The Rubin model: one foreign mass in an infinite harmonic chain

Model and conventions

Particles labelled by the integers n move along a line, with displacements uₙ and velocities vₙ. Nearest neighbours are joined by identical harmonic springs of constant k. Particle 0, the impurity, has mass m₀ = M, and every other particle has mass mₙ = m. The motion is classical:

mₙ dvₙ/dt = k(uₙ₊₁ − 2uₙ + uₙ₋₁).  (1)

Brackets ⟨…⟩ denote the canonical average at temperature T. In this stationary state the velocities and the bond stretches uₙ₊₁ − uₙ are independent Gaussian variables of zero mean, with variances k_BT/mₙ and k_BT/k.

Write v = v₀ and

μ = M/m,  ω_L = 2√(k/m),  τ = ω_L t,  C(t) = ⟨v(t)v(0)⟩/⟨v²⟩.

A wave exp[i(qn − ωt)] on the uniform chain has ω = ω_L|sin(q/2)|, so ω_L is the upper edge of the phonon band. The Laplace transform is f̂(z) = ∫₀^∞ exp(−zt) f(t) dt. The root s = √(z² + ω_L²) has its cut between −iω_L and iω_L and behaves as z at infinity. Jₙ is the Bessel function of the first kind.

Result

Under these premises the impurity obeys the generalised Langevin equation

M dv/dt = −M ∫₀ᵗ γ(t′) v(t − t′) dt′ + F(t),  ⟨F(t)F(t′)⟩ = M k_BT γ(t − t′),  (2)

with the memory kernel

γ(t) = (m/M) ω_L J₁(ω_L t)/t.  (3)

Its normalised velocity correlation has the transform

Ĉ(z) = 1/[z + (m/M)(√(z² + ω_L²) − z)].  (4)

For M = m, C = J₀(τ). For M = 2m, C = 2J₁(τ)/τ. As M/m → ∞, C approaches exp(−mω_L t/M). For M < m, C contains an undamped local mode of frequency ω_L/√[1 − (1 − M/m)²]. Problems 1 to 7 prove these statements and their consequences, and Problem 8 applies them to gold in a copper row.

Problem 1. Orthogonal variables

Define

A₀ = √M v,
A₂ₙ = √(m/2) (vₙ + v₋ₙ) for n ≥ 1,
A₂ₙ₊₁ = √(k/2) [(uₙ₊₁ − uₙ) + (u₋ₙ₋₁ − u₋ₙ)] for n ≥ 0.

Let L be the Liouville operator, LX = dX/dt. Show that ⟨AᵢAⱼ⟩ = k_BT δᵢⱼ and that

LAⱼ = bⱼ₊₁Aⱼ₊₁ − bⱼAⱼ₋₁,  with b₀ = 0, b₁ = √(2k/M), bⱼ = ω_L/2 for j ≥ 2.  (5)

Solution. Different Aⱼ contain different independent variables, so they are uncorrelated. The prefactors make each variance k_BT.

Equation (1) for n = 0 gives LA₀ = (k/√M)(u₁ + u₋₁ − 2u₀) = √(2k/M) A₁. Next,

LA₁ = √(k/2) (v₁ + v₋₁ − 2v) = √(k/m) A₂ − √(2k/M) A₀.

For even j ≥ 2, add equations (1) for n and −n. For odd j ≥ 3, differentiate the stretches. The mass M enters neither step, and both give LAⱼ = √(k/m)(Aⱼ₊₁ − Aⱼ₋₁), which completes (5).

The space spanned by the Aⱼ is therefore closed under the motion. With the scalar product ⟨XY⟩, L is a bounded antisymmetric operator on it: ⟨X LY⟩ = −⟨(LX)Y⟩.

Problem 2. Projection on the impurity velocity

Let PX = v⟨vX⟩/⟨v²⟩ and Q = 1 − P. Show that (2) holds with

F(t) = exp(tQL) MLv,  γ(t) = ⟨F(0)F(t)⟩/(M k_BT),

and that

dC/dt = −∫₀ᵗ γ(t′) C(t − t′) dt′.  (6)

Solution. The initial force F(0) = MLv = √(2k) A₁ is orthogonal to v. The operator QL maps into the subspace orthogonal to v, so ⟨vF(t)⟩ = 0 for all t.

Differentiating exp[(t − t′)L] exp(t′QL) with respect to t′ and integrating from 0 to t gives the Dyson identity

exp(tL) = exp(tQL) + ∫₀ᵗ exp[(t − t′)L] PL exp(t′QL) dt′.

Apply it to MLv. The left side becomes M dv/dt at time t, and the first term on the right becomes F(t). In the integral, antisymmetry and ⟨v²⟩ = k_BT/M give

PLF(t′) = −v⟨(Lv)F(t′)⟩ M/(k_BT) = −Mγ(t′) v.

The remaining exponential turns v into v(t − t′), which yields the equation of motion in (2).

On the subspace orthogonal to v the operator QL is antisymmetric, so exp(tQL) preserves scalar products. Hence ⟨F(t)F(t′)⟩ depends on t − t′ alone and equals Mk_BTγ(t − t′). Being linear in Gaussian variables, F is a Gaussian process. Multiplying the equation of motion by v(0) and averaging removes F and gives (6).

Problem 3. The memory kernel

Show that

F(t) = √(2k) Σⱼ cⱼ(t) Aⱼ,  cⱼ = Jⱼ₋₁(τ) + Jⱼ₊₁(τ) = 2j Jⱼ(τ)/τ,  (7)

where the sum runs over j ≥ 1 and the Aⱼ are taken at time zero. Deduce (3) and γ̂(z) = (s − z)/μ.

Solution. The projector Q deletes the term in A₀ from LA₁. This amounts to setting v = 0, so F(t) is the force that the chain would exert on a clamped impurity. Inserting the expansion in dF/dt = QLF and using (5) gives

dcⱼ/dt = (ω_L/2)(cⱼ₋₁ − cⱼ₊₁),  with c₀ = 0 and cⱼ(0) = δⱼ₁.

The recurrence 2 dJₙ/dτ = Jₙ₋₁ − Jₙ₊₁ shows that (7) satisfies the differential equation. The boundary condition holds because J₋₁ = −J₁, and the initial condition holds because Jₙ(0) = δₙ₀. Since QL is bounded, this solution is unique.

Orthogonality now gives γ = (2k/M)c₁ = (4k/M)J₁(τ)/τ. With 4k = mω_L² this is (3). In particular γ(0) = 2k/M and ⟨F²⟩ = 2k k_BT.

Put w = (s − z)/ω_L, so that

z = (ω_L/2)(1/w − w),  s = (ω_L/2)(1/w + w).  (8)

The standard transform of Jₙ(ω_L t) is wⁿ/s. Therefore

ĉⱼ = wʲ⁻¹(1 + w²)/s = 2wʲ/ω_L,  (9)

and γ̂ = (2k/M)(2w/ω_L) = (s − z)/μ.

Problem 4. The velocity correlation

Prove (4). Show that for every μ > 0

C(t) = Σₙ rⁿ 2(2n + 1) J₂ₙ₊₁(τ)/τ,  r = 1 − 2/μ,  (10)

with the sum over n ≥ 0, and evaluate the cases M = m and M = 2m.

Solution. Since C(0) = 1, the transform of (6) is zĈ − 1 = −γ̂Ĉ. Inserting γ̂ gives (4). With (8) it becomes

Ĉ = μ/[(μ − 1)z + s] = (2w/ω_L)/(1 − rw²).  (11)

For large real z, w is small, and the geometric series gives Ĉ = Σₙ rⁿ 2w²ⁿ⁺¹/ω_L. By (9) its terms are the transforms of rⁿc₂ₙ₊₁, which are the terms of (10). The bound |Jₙ(τ)| ≤ (τ/2)ⁿ/n! shows that the sum of their moduli is at most cosh(τ√|r|/2). The series thus converges for all t and may be transformed term by term.

For M = m, (11) reduces to Ĉ = 1/s, so C = J₀(τ). For M = 2m, r = 0 and the term n = 0 remains, so C = 2J₁(τ)/τ.

Problem 5. Spectrum and local mode

With x = ω/ω_L and a = μ(μ − 2), show that

C(t) = ∫₀¹ g(x) cos(xτ) dx + W cos(ω_b t),  g(x) = (2μ/π) √(1 − x²)/(1 + ax²),  (12)

where W = 0 for μ ≥ 1, while for μ < 1

ω_b = ω_L/√[1 − (1 − μ)²],  W = 2(1 − μ)/(2 − μ).  (13)

Solution. Because L is bounded and antisymmetric, the spectral theorem represents C(t) as an integral of cos ωt over a positive measure. By the Stieltjes inversion formula, its density on ω > 0 is (2/π) Re Ĉ(iω + 0), and its point masses come from poles of Ĉ on the imaginary axis.

Inside the band, s = ω_L√(1 − x²) is real. Equation (11) gives

Re Ĉ = (μ/ω_L) √(1 − x²)/[(μ − 1)²x² + 1 − x²].

Since (μ − 1)² − 1 = a, the density per unit x is g(x). At the band edge Ĉ is finite for μ ≠ 1 and has an inverse square root singularity for μ = 1, so no point mass lies there.

Above the band, s = i√(ω² − ω_L²). Then Ĉ is imaginary and the density vanishes. The denominator in (11) is zero when

√(1 − ω_L²/ω²) = 1 − μ.

For ω > ω_L the left side rises from 0 to 1. There is thus one root if μ < 1, namely ω_b, and none if μ ≥ 1.

At z = ±iω_b the derivative of the denominator is μ − 1 + z/s = μ − 1 + 1/(1 − μ) = μ(2 − μ)/(1 − μ). Each pole has the residue (1 − μ)/(2 − μ), and together they give W cos(ω_b t).

The band integral tends to zero at long times by the Riemann–Lebesgue lemma. The correlation of a light impurity therefore keeps oscillating with amplitude W, whereas for M ≥ m it decays to zero.

Problem 6. Heavy impurity and long times

(a) Show that C(t) − exp(−mω_L t/M) tends to zero uniformly in t ≥ 0 as μ → ∞.

(b) Show that at fixed μ ≠ 1 and τ → ∞ the band integral in (12) equals

B τ^(−3/2) cos(τ − 3π/4) + O(τ^(−5/2)),  B = √(2/π) μ/(μ − 1)².  (14)

Solution. (a) Substitute y = μx and θ = τ/μ = mω_L t/M. For μ > 1,

C = (2/π) ∫ √(1 − y²/μ²) cos(yθ)/[1 + (1 − 2/μ)y²] dy,

taken over 0 < y < μ. The factor multiplying the cosine tends to 1/(1 + y²), and for μ ≥ 4 it is bounded by 1/(1 + y²/2). Dominated convergence and |cos(yθ)| ≤ 1 give, uniformly in θ,

C → (2/π) ∫₀^∞ cos(yθ)/(1 + y²) dy = exp(−θ).

The decay rate mω_L/M equals γ̂(0). The limit is thus the correlation of a Langevin equation without memory, with the friction coefficient

ζ = Mγ̂(0) = mω_L = 2√(km).

(b) Use 1 + a = (μ − 1)² and split

1/(1 + ax²) = 1/(1 + a) + a(1 − x²)/[(1 + a)(1 + ax²)].

By Poisson's integral, ∫₀¹ √(1 − x²) cos(xτ) dx = πJ₁(τ)/(2τ), the first part contributes μJ₁(τ)/[(μ − 1)²τ].

The second part is even in x, so its integral can be extended over −1 ≤ x ≤ 1. There 1 + ax² is positive, and the amplitude is (1 − x²)^(3/2) times a smooth function. Erdélyi's endpoint theorem for Fourier integrals makes this contribution O(τ^(−5/2)).

Inserting J₁(τ) = √(2/(πτ)) cos(τ − 3π/4) + O(τ^(−3/2)) gives (14). At any finite μ > 1 the final decay is therefore an algebraic oscillation at the band-edge frequency, whose coefficient B vanishes as μ → ∞.

Problem 7. Diffusion

Show that Δ(t) = ⟨[u₀(t) − u₀(0)]²⟩ satisfies Δ/(2t) → D at long times, with

D = k_BT/(mω_L) = k_BT/ζ  (15)

for every impurity mass.

Solution. Stationarity gives Δ = (2k_BT/M) ∫₀ᵗ (t − t′)C(t′) dt′. Insert (12). The local mode contributes a bounded term, and the band contributes

[2k_BT/(Mω_L²)] ∫₀¹ g(x)(1 − cos xτ)/x² dx.

The range x > 1/2 gives a bounded term as well, because g is integrable. On the remaining range g is bounded and continuous. Substituting y = xτ and using ∫₀^∞ (1 − cos y)/y² dy = π/2 shows that the integral divided by τ tends to πg(0)/2 = μ. Hence Δ/(2t) → k_BTμ/(Mω_L), which is (15). The impurity mass has cancelled, and D obeys the Einstein relation with the friction coefficient ζ.

Problem 8. A gold atom in a copper row

Model a copper atomic row by the chain (1) with m = 63.546 amu, and replace one atom by gold, M = 196.97 amu. Assume that the Au–Cu springs equal the Cu–Cu springs. Assume also that the band edge is fixed by ħω_L = k_BΘ_D, where Θ_D = 343 K is the Debye temperature of bulk copper (compiled value, Wikipedia). Use classical statistics at T = 600 K. The results are those of this model.

Find the kernel, the friction and diffusion coefficients and the velocity correlation. Compare the correlation with the heavy-impurity exponential, and decide whether there is a local mode.

Solution. The parameters are

μ = 3.10,  ω_L = 4.49 × 10¹³ s⁻¹,  k = mω_L²/4 = 53.2 N/m.

The kernel is γ(t) = γ(0)·2J₁(τ)/τ, with γ(0) = 2k/M = 3.25 × 10²⁶ s⁻². The random force has the root mean square value √(2k k_BT) = 0.939 nN.

The friction coefficient is ζ = 4.74 × 10⁻¹² kg/s, and (15) gives D = 1.75 × 10⁻⁹ m²/s. This D describes the displacement of an atom that keeps its two neighbours, and by Problem 7 a copper atom in the pure row has the same value.

The heavy-impurity exponential has the decay time M/ζ = 69.0 fs. The correlation itself follows from (10) with r = 0.355:

| τ | t in fs | C(t) | exp(−mω_L t/M) |
|---|---|---|---|
| 1 | 22.3 | 0.922 | 0.724 |
| 2 | 44.5 | 0.718 | 0.525 |
| 4 | 89.1 | 0.240 | 0.275 |
| 8 | 178 | 0.040 | 0.076 |
| 12 | 267 | -0.010 | 0.021 |

By (6), C starts with zero slope, as 1 − kt²/M, whereas the exponential starts with a finite negative slope. Accordingly C lies above the exponential at τ = 1 and 2. It lies below at the three later times and is negative at τ = 12.

The plot below shows C against τ for the gold atom, from (10) with μ = 3.10, together with its heavy-impurity exponential exp(−τ/μ) and the correlation J₀(τ) of an atom in the pure copper row. The gold correlation starts flat, crosses the exponential between τ = 2 and 4, and ends in a weak oscillation about zero that the exponential lacks. In the pure row the correlation falls faster at first but then oscillates with a much larger amplitude.

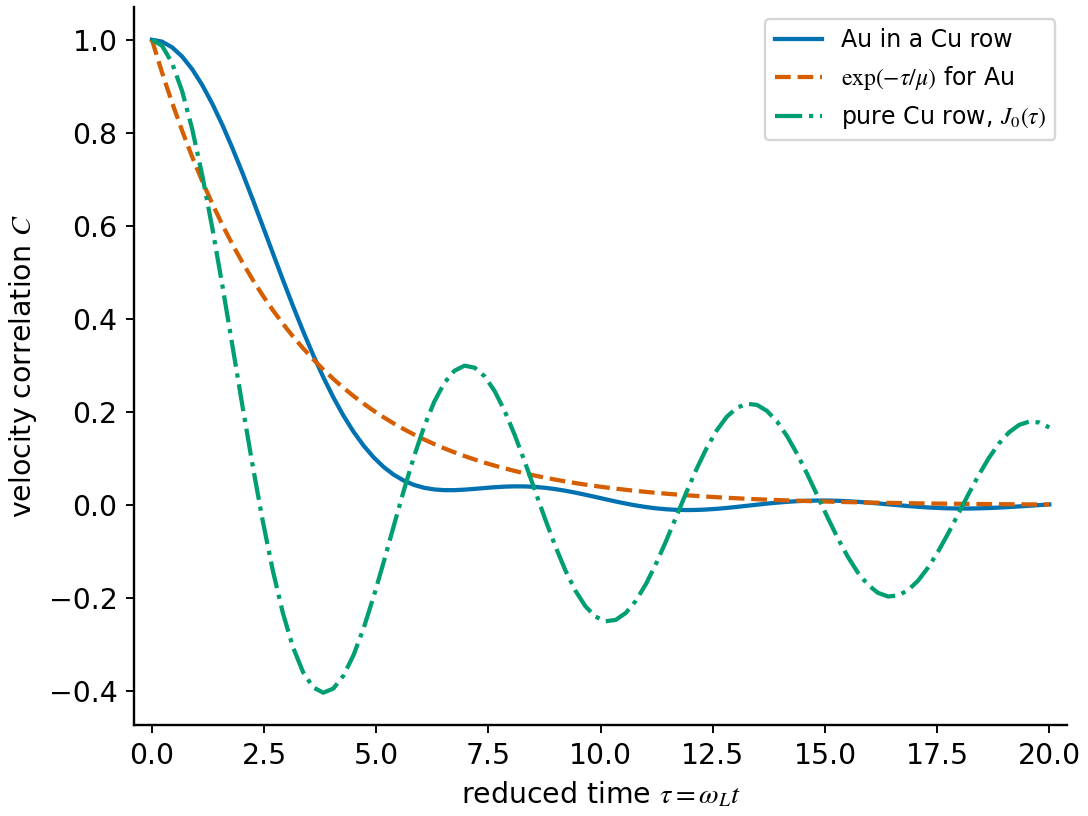

A local mode requires the impurity to be the lighter atom. With the masses exchanged, a copper atom in a gold row with equal springs has μ = 0.323. By (13) its local mode lies at 1.36 times the band edge of that row and carries the weight W = 0.808.

For gold in the copper row μ > 1, so there is no local mode and the whole spectral weight lies in the band. By (14) the velocity correlation of the gold atom dies out as 0.561 τ^(−3/2) cos(τ − 3π/4), with the period 2π/ω_L = 140 fs.